# How uniform is a cooling pellet?

A body of volume $V$ and surface area $A$ cools in air of fixed temperature. Its conductivity $k$, heat capacity per volume $C$ and surface coefficient $h$ are positive constants. Let $u$ be the excess over the air temperature. In a mode decaying as $e^{-t/\tau}$,

$$k\nabla^2u+\frac{C}{\tau}u=0,\qquad -k\,\partial_n u=hu\ \text{ at the surface,}$$

with $n$ the outward normal. Multiplying by $u$ and integrating by parts gives a quotient whose minimum, by Rayleigh's principle, belongs to the slowest mode:

$$\frac1\tau=\min_u\frac{\int k|\nabla u|^2dV+\oint hu^2dA}{\int Cu^2dV}.$$

## Where uniformity enters

Insert $u=1$. The gradient term vanishes, and

$$\tau\ge\tau_0=\frac{CV}{hA}.$$

**Stop and predict:** can $\tau$ equal $\tau_0$?

No. Equality would make $u=1$ a mode, but a constant has $\partial_nu=0$, while the surface condition demands $-k\,\partial_nu=h>0$. The bound needs no uniformity; reading it as $\tau=\tau_0$ does. Dropping that assumption must lengthen $\tau$.

## The first correction

Take a sphere of radius $R$, so $\tau_0=CR/(3h)$. The slowest mode has one sign and is unique up to a factor, so it is spherically symmetric. Regularity at the centre leaves

$$u\propto\frac{\sin(xr/R)}{r},\qquad \tau=\frac{CR^2}{kx^2}.$$

The surface condition becomes

$$1-x\cot x=\mathrm{Bi},\qquad \mathrm{Bi}=\frac{hR}{k},$$

with $0<x<\pi$. The left side rises from zero there, so small $\mathrm{Bi}$ means small $x$.

**Stop and predict:** which power of $\mathrm{Bi}$ comes first in $\tau/\tau_0-1$?

Divide the two times and use $1-x\cot x=x^2/3+x^4/45+\dots$:

$$\frac{\tau}{\tau_0}=\frac{3\,\mathrm{Bi}}{x^2}=1+\frac{x^2}{15}+\dots$$

To lowest order $x^2=3\,\mathrm{Bi}$, hence

$$\boxed{\tau=\frac{CR}{3h}\left(1+\frac{\mathrm{Bi}}{5}+O(\mathrm{Bi}^2)\right)}$$

The first power leads.

Compared with the first correction $1+\mathrm{Bi}/5$, the full ratio $\tau/\tau_0$ of the sphere follows the same line at small $\mathrm{Bi}$ and rises above it as $\mathrm{Bi}$ grows. Both are plotted against $\mathrm{Bi}$, the only parameter on which the ratio depends, and both lie above the uniform-body value $\tau/\tau_0=1$.

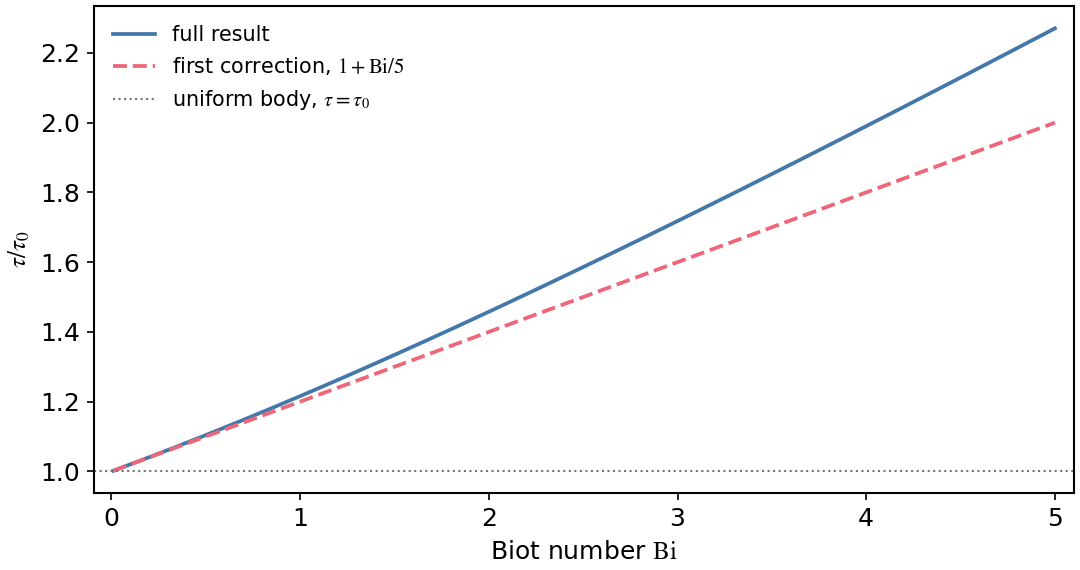

## The pellet in air

Consider a spherical alumina pellet, intended as source material for a gate-oxide film, with $R$ = 5 mm. The model assumes $k$ = 25 W/(m K), $C$ = 3 × 10⁶ J/(m³ K) and $h$ = 20 W/(m² K).

**Stop and predict:** does the correction amount to seconds or to a fraction of a second?

| Quantity | Model value |
|---|---|
| $\mathrm{Bi}$ | 0.00400 |
| $\tau_0$ | 250 s |
| First correction, $\mathrm{Bi}/5$ | 0.0800 % |
| Added time, $\tau_0\mathrm{Bi}/5$ | 0.200 s |
| $\tau/\tau_0-1$ from the numerical root $x$ | 0.0800 % |

It is a fraction of a second.

## A different surface, a different bound

If the surface is instead held at the air temperature, $u=0$ there. The Faber–Krahn theorem then says that, at equal volume, the ball cools most slowly. For any shape,

$$\tau\le\frac{R^2}{\pi^2a},\qquad a=\frac kC,$$

where $R$ is the radius of the equal-volume ball.

**Stop and predict:** does this ceiling limit the pellet in air?

It does not. With the same parameters the ceiling is 0.304 s, below the lower bound $\tau_0$ for the air-cooled pellet. The ceiling requires a fixed surface temperature, which finite $h$ does not impose.